\section*{The $\Psi$ functional of $G$ and $W$}

\paragraph{Conventions.}
I use atomic units and imaginary time, $1=(\mathbf r_1,\tau_1)$, at inverse temperature $\beta$, with $G=-\langle T\psi\psi^\dagger\rangle$. Spin is summed around every fermion loop. The interaction $v$ and the other bosonic kernels are symmetric and spinless, and $v$ is positive definite. In first-order diagrams with an instantaneous line, $G$ is taken at $\tau=0^-$. Traces and derivatives, fermionic and bosonic alike, are defined by
\begin{equation}
\operatorname{Tr}AB=\frac1\beta\int d1\,d2\,A(1,2)B(2,1),\qquad
\delta F=\operatorname{Tr}\Big[\frac{\delta F}{\delta A}\,\delta A\Big].
\end{equation}
I start from the Luttinger--Ward theorem, understood order by order in $v$: the functional
\begin{equation}
\Omega[G]=\Omega_H[G]+\Phi[G,v],\qquad
\Omega_H=\operatorname{Tr}\big[\ln(-G)-G_0^{-1}G+1\big]+\Phi_H,
\end{equation}
is stationary at the physical $G$, where it equals the grand potential. Here $G_0$ is the noninteracting propagator and $\Phi_H$ the Hartree energy, with $\Sigma_H=\delta\Phi_H/\delta G$. The sum $\Phi$ of exchange-correlation skeleton diagrams gives $\Sigma_{xc}=\delta\Phi/\delta G$ at fixed $v$.

\subsection*{Problem 1}
Find $\delta\Phi/\delta v$ at fixed $G$ and express the screened interaction through it.

\paragraph{Solution.}
When I vary $v$, stationarity removes the induced change of $G$, leaving $\delta\Omega=\delta\Phi_H+\delta\Phi$ at fixed $G$. First-order perturbation theory gives
\begin{equation}
\delta\Omega=\frac1{2\beta}\int d1\,d2\,\delta v(1,2)\big[\langle n(1)\rangle\langle n(2)\rangle-\chi(1,2)\big],
\end{equation}
with the density response $\chi=-\langle T\,\delta n\,\delta n\rangle$, normal ordered at equal times. The first term is $\delta\Phi_H$, so
\begin{equation}\label{eq:dphi}
\delta\Phi=\operatorname{Tr}\Sigma_{xc}\,\delta G-\tfrac12\operatorname{Tr}\chi\,\delta v .
\end{equation}
This is an identity in $G$, since the choice $G_0^{-1}=G^{-1}+\Sigma_H+\Sigma_{xc}$ makes a given $G$ the physical one. I define the irreducible polarization by $\chi=P+Pv\chi$ and the screened interaction by $W=v+v\chi v$. Eliminating $\chi=(1-Pv)^{-1}P$ gives
\begin{equation}\label{eq:W}
W=v(1-Pv)^{-1},\qquad v^{-1}W=1+PW,\qquad P=v^{-1}-W^{-1}.
\end{equation}

\subsection*{Problem 2}
Replace $v$ by $W$ through a Legendre transformation and find the derivatives of the new functional.

\paragraph{Solution.}
Because $W=v+O(v^2)$, the map from $v$ to $W$ at fixed $G$ can be inverted order by order. While traces stand separately I keep a finite basis and a frequency cutoff. With $\delta v=-v\,\delta(v^{-1})\,v$, Eq.~\eqref{eq:dphi} becomes
\begin{equation}
\delta\big(\Phi-\tfrac12\operatorname{Tr}\ln v\big)
=\operatorname{Tr}\Sigma_{xc}\,\delta G+\tfrac12\operatorname{Tr}W\,\delta(v^{-1}).
\end{equation}
Thus $W/2$ is conjugate to $v^{-1}$. Subtracting $\frac12\operatorname{Tr}v^{-1}W$ turns the last term into $-\frac12\operatorname{Tr}v^{-1}\delta W$. I then add $\frac12\operatorname{Tr}(1+\ln W)$, which depends on $W$ alone and contributes $\frac12\operatorname{Tr}W^{-1}\delta W$. By Eq.~\eqref{eq:W} the resulting functional is
\begin{equation}\label{eq:psi}
\Psi[G,W]=\Phi-\tfrac12\operatorname{Tr}\big[PW-\ln(1+PW)\big],
\end{equation}
and its differential is $\operatorname{Tr}\Sigma_{xc}\delta G-\frac12\operatorname{Tr}(v^{-1}-W^{-1})\delta W$. Hence
\begin{equation}\label{eq:deriv}
\Sigma_{xc}=\frac{\delta\Psi}{\delta G}\bigg|_W,\qquad
P=-2\,\frac{\delta\Psi}{\delta W}\bigg|_G .
\end{equation}

\subsection*{Problem 3}
Construct a grand potential that is stationary under independent variations of $G$ and $W$.

\paragraph{Solution.}
I solve Eq.~\eqref{eq:psi} for $\Phi$, write $PW=v^{-1}W-1$, and from here on hold $v$ at the physical interaction:
\begin{equation}\label{eq:omega}
\begin{aligned}
\Omega[G,W]&=\Omega_H[G]+\Psi[G,W]+B[W],\\
B[W]&=\tfrac12\operatorname{Tr}\big[v^{-1}W-1-\ln(v^{-1}W)\big].
\end{aligned}
\end{equation}
Equation~\eqref{eq:deriv} gives
\begin{equation}
\frac{\delta\Omega}{\delta G}=G^{-1}-G_0^{-1}+\Sigma_H+\Sigma_{xc},\qquad
\frac{\delta\Omega}{\delta W}=\tfrac12\big(v^{-1}-W^{-1}-P\big).
\end{equation}
Both derivatives vanish when $G$ and $W$ obey their Dyson equations. There $\Psi+B=\Phi$, so $\Omega$ equals the grand potential, and errors in $G$ and $W$ enter it at second order.

For a truncated $\Psi$ I take Eq.~\eqref{eq:deriv} as the definition of $\Sigma_{xc}$ and $P$, which preserves the stationarity. A differentiable solution $W[G]$ of the second Dyson equation then defines $\Phi[G]=\Psi+B$. Its dependence on $G$ through $W$ drops out of the first derivative, so $\delta\Phi/\delta G=\Sigma_{xc}$ and the approximation is $\Phi$-derivable.

\subsection*{Problem 4}
Expand $\Psi$ through second order in $W$ and find $\Sigma_{xc}$ and $P$.

\paragraph{Solution.}
With $P_0(1,2)=\sum_{\rm spin}G(1,2)G(2,1)$, the exchange, ring and crossed skeleton diagrams give
\begin{equation}
\begin{aligned}
\Phi&=-\tfrac12\operatorname{Tr}P_0v-\tfrac14\operatorname{Tr}(P_0v)^2+\Psi_2[G,v]+O(v^3),\\
\Psi_2[G,v]&=\frac1{4\beta}\sum_{\rm spin}\int d1\,d2\,d3\,d4\;G(1,3)G(3,4)G(4,2)G(2,1)\,v(1,4)\,v(3,2).
\end{aligned}
\end{equation}
I insert $v=W-WP_0W+O(W^3)$ in Eq.~\eqref{eq:psi}. The term $\operatorname{Tr}(P_0W)^2$ receives $+\frac12$ from exchange, $-\frac14$ from the ring and $-\frac14$ from the subtracted trace. It cancels, leaving
\begin{equation}
\Psi=\Psi_1+\Psi_2[G,W]+O(W^3),\qquad
\Psi_1=-\tfrac12\operatorname{Tr}P_0W\equiv-\tfrac12\operatorname{Tr}(GGW).
\end{equation}
The first term yields $\Sigma_{xc}(1,2)=-G(1,2)W(1,2)$ and $P=P_0$, which is the $GW$ approximation. At its stationary $W$, $\Psi_1+B=\frac12\operatorname{Tr}\ln(1-P_0v)$, the sum of the random-phase rings.

The second term is the second-order screened exchange. Its four equivalent propagators and two equivalent interaction lines give
\begin{equation}
\begin{aligned}
\Sigma_2(1,2)&=\int d3\,d4\;G(1,3)G(3,4)G(4,2)\,W(1,4)W(3,2),\\
P_2(1,4)&=-\sum_{\rm spin}\int d2\,d3\;G(1,3)G(3,4)G(4,2)G(2,1)\,W(3,2).
\end{aligned}
\end{equation}

\subsection*{Problem 5}
Model H$_2$ with one Gaussian per atom and find its Hartree--Fock propagator at zero temperature.

\paragraph{Solution.}
I restrict the electrons to normalized orbitals $a,b\propto e^{-\alpha|\mathbf r-\mathbf R_{a,b}|^2}$ on protons a distance $R$ apart. Their overlap is $S=e^{-\alpha R^2/2}$, and parity fixes the molecular orbitals $\phi_{g,u}=(a\pm b)/\sqrt{2(1\pm S)}$. The products $a^2$, $b^2$ and $ab/S$ are unit Gaussian charges, the last centred at the bond midpoint. At distance $r$, two such charges repel with energy $f(r)=\operatorname{erf}(\sqrt\alpha\,r)/r$, and one binds to a proton with energy $-q(r)$, where $q(r)=\operatorname{erf}(\sqrt{2\alpha}\,r)/r$. The diagonal and off-diagonal kinetic elements are $3\alpha/2$ and $S\alpha(3-\alpha R^2)/2$.

The one-electron energies and the Coulomb integrals $J_g=(gg|gg)$, $J_u=(uu|uu)$, $J=(gg|uu)$ and $K=(gu|gu)$ follow:
\begin{equation}
\begin{aligned}
h_{g,u}&=\frac{\frac32\alpha-q(0)-q(R)\pm S\big[\frac12\alpha(3-\alpha R^2)-2q(R/2)\big]}{1\pm S},\\
J_{g,u}&=\frac{(1+2S^2)f(0)+f(R)\pm4Sf(R/2)}{2(1\pm S)^2},\\
J&=\frac{(1-2S^2)f(0)+f(R)}{2(1-S^2)},\qquad K=\frac{f(0)-f(R)}{2(1-S^2)}.
\end{aligned}
\end{equation}
With $\phi_g$ doubly occupied, the Hartree--Fock gap is $\Delta=h_u+2J-K-h_g-J_g$. For $\Delta>0$ I put the chemical potential at midgap and let $\beta\to\infty$, so that frequency sums become $\int d\omega/2\pi$ and
\begin{equation}
G_{g,u}(\omega)=\frac1{i\omega\pm\Delta/2}.
\end{equation}
I assume the model parameters $\alpha=0.4$ bohr$^{-2}$ and $R=1.4$ bohr. In hartree they give $\Delta=1.0223$, $K=0.1378$, $J=0.5759$, $J_g=0.6658$ and $J_u=0.5673$.

\subsection*{Problem 6}
Evaluate $\Omega$ with $\Psi=\Psi_1$ at this $G$ for a one-parameter family of screened interactions.

\paragraph{Solution.}
A bubble of two propagators in the same orbital vanishes, because both poles lie on one side of the contour. The mixed bubbles are
\begin{equation}
\pi_\pm(\nu)=\int\frac{d\omega}{2\pi}\,G_u(\omega\pm\nu)G_g(\omega)=-\frac1{\Delta\mp i\nu}.
\end{equation}
Therefore $P_0=p(\nu)|\rho\rangle\langle\rho|$, with $\rho=\phi_g\phi_u$ and $p=2(\pi_++\pi_-)=-4\Delta/(\nu^2+\Delta^2)$. I choose
\begin{equation}
W=v+\frac{w-K}{K^2}\,v|\rho\rangle\langle\rho|v,\qquad
w(\nu)=K\,\frac{\nu^2+\Delta^2}{\nu^2+s^2},\qquad s>0 .
\end{equation}
This replaces $K$ by $w(\nu)$, while parity leaves $J_g$, $J_u$ and $J$ unscreened. The operator $v^{-1}W$ has one eigenvalue $w/K$ and all others equal to 1.

Since $\Omega_H+\Psi_1[G,v]$ is the Hartree--Fock grand potential, the remainder of Eq.~\eqref{eq:omega} is the correlation energy,
\begin{equation}
E_1(s)=\frac12\int\frac{d\nu}{2\pi}\Big[\frac wK-1-\ln\frac wK-p\,(w-K)\Big]
=\frac s4\Big(\frac\Delta s-1\Big)^2+K\Big(\frac\Delta s-1\Big).
\end{equation}
Here I used $\int\frac{d\nu}{2\pi}(\nu^2+s^2)^{-1}=s^{-1}/2$ and $\int\frac{d\nu}{2\pi}\ln(w/K)=\Delta-s$. The stationary point is
\begin{equation}
s_0=\sqrt{\Delta^2+4\Delta K},\qquad E_1(s_0)=\tfrac12(s_0-\Delta)-K .
\end{equation}
At $s_0$ we have $w=K/(1-Kp)$, so the family contains the solution of the Dyson equation for $W$ with $P=P_0$.

\subsection*{Problem 7}
Add the second-order screened exchange for H$_2$ and compare with configuration interaction (CI) in the same basis.

\paragraph{Solution.}
Each line in $\Psi_2$ either switches the orbital at both ends, with weight $w$, or preserves it at both ends and is instantaneous. Two preserving lines give same-orbital bubbles, which vanish.

With two switching lines the orbitals alternate around the loop. The residues at the two $G_g$ poles give
\begin{equation}
\int\frac{d\omega}{2\pi}\,G_g(\omega)G_u(\omega+\nu)G_g(\omega+\nu+\nu')G_u(\omega+\nu')
=\frac{2\Delta}{(\nu^2+\Delta^2)(\nu'^2+\Delta^2)}.
\end{equation}
Interchanging $g$ and $u$ gives the complex conjugate, which is the same number. These two assignments and the two spins cancel the prefactor $\frac14$:
\begin{equation}
\Psi_{KK}=2\Delta\Big[\int\frac{d\nu}{2\pi}\,\frac{w}{\nu^2+\Delta^2}\Big]^2=\frac{\Delta}{2}\Big(\frac Ks\Big)^2.
\end{equation}
With one line of each kind, the instantaneous line has weight $J$ and splits the loop into two equal mixed bubbles. The two choices of line and the two spins again cancel the $\frac14$:
\begin{equation}
\Psi_{JK}=J\int\frac{d\nu}{2\pi}\,w\,(\pi_+^2+\pi_-^2)=-JK\,\frac{s-\Delta}{s(s+\Delta)}.
\end{equation}
The correlation energy is therefore
\begin{equation}
E_2(s)=\frac s4\Big(\frac\Delta s-1\Big)^2+K\Big(\frac\Delta s-1\Big)+\frac{\Delta}{2}\Big(\frac Ks\Big)^2-JK\,\frac{s-\Delta}{s(s+\Delta)}.
\end{equation}

In CI the configurations $\phi_g^2$ and $\phi_u^2$ are coupled by $K$ and separated by $2d$, where $d=\Delta+\frac12(J_g+J_u)-2J+K$. The lower eigenvalue gives $E_{\rm CI}=d-\sqrt{d^2+K^2}$. Expanding through third order in the Coulomb integrals at fixed $\Delta$, I find
\begin{equation}
\begin{aligned}
E_1(s_0)&=-\frac{K^2}{\Delta}+\frac{2K^3}{\Delta^2}+\dots,\\
E_2(s_0)&=-\frac{K^2}{2\Delta}-\frac{JK^2}{\Delta^2}+\dots,\\
E_{\rm CI}&=-\frac{K^2}{2\Delta}+\frac{K^2(d-\Delta)}{2\Delta^2}+\dots
\end{aligned}
\end{equation}
Thus $\Psi_2$ halves the second-order $GW$ energy, bringing it to the CI value, and supplies the third-order CI term in $JK^2$.

For the assumed parameters $s_0=1.2682$ hartree, and solving $dE_2/ds=0$ gives a minimum at $s_*=1.3343$ hartree. With $G$ held at Hartree--Fock and $W$ varied within my family, the model's energies are:
\begin{center}
\begin{tabular}{lr}
Quantity & Energy (hartree)\\
\hline
$E_1(s_0)$, $GW$ & $-0.01479$\\
$\Psi_{KK}(s_0)$ & $0.00603$\\
$\Psi_{JK}(s_0)$ & $-0.00672$\\
$E_2(s_0)$ & $-0.01548$\\
$E_2(s_*)$ & $-0.01640$\\
$E_{\rm CI}$ & $-0.01501$
\end{tabular}
\end{center}
At $s_0$ the negative $\Psi_{JK}$, which vanishes for an unscreened line ($s=\Delta$), outweighs the positive $\Psi_{KK}$, so screened exchange lowers the energy of this model. Since $E_2(s_*)<E_{\rm CI}$, the truncated functional $\Omega[G,W]$ does not provide an upper bound on the ground-state energy in this basis.

The correlation energy is plotted against $s$ without screened exchange ($E_1$) and with it ($E_2$), for $\alpha=0.4$ bohr$^{-2}$, $R=1.4$ bohr and $G$ held at Hartree--Fock. The $GW$ curve has its minimum at $s_0=1.2682$ hartree and stays just above the horizontal line $E_{\rm CI}$. Screened exchange moves the minimum to $s_*=1.3343$ hartree and lowers it to 0.0014 hartree below that line.

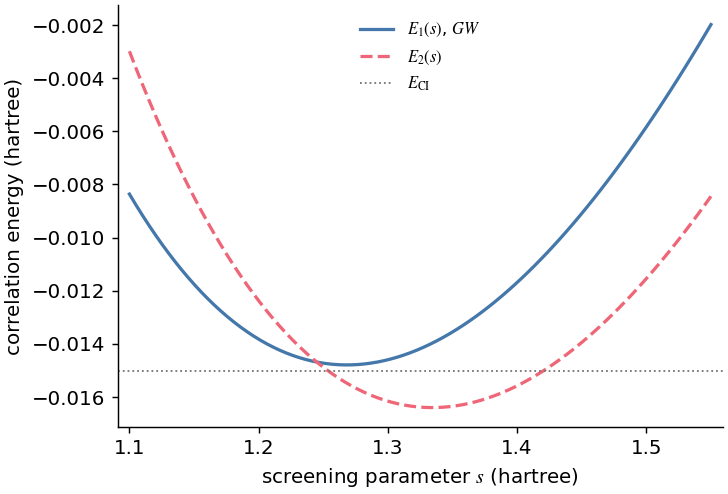

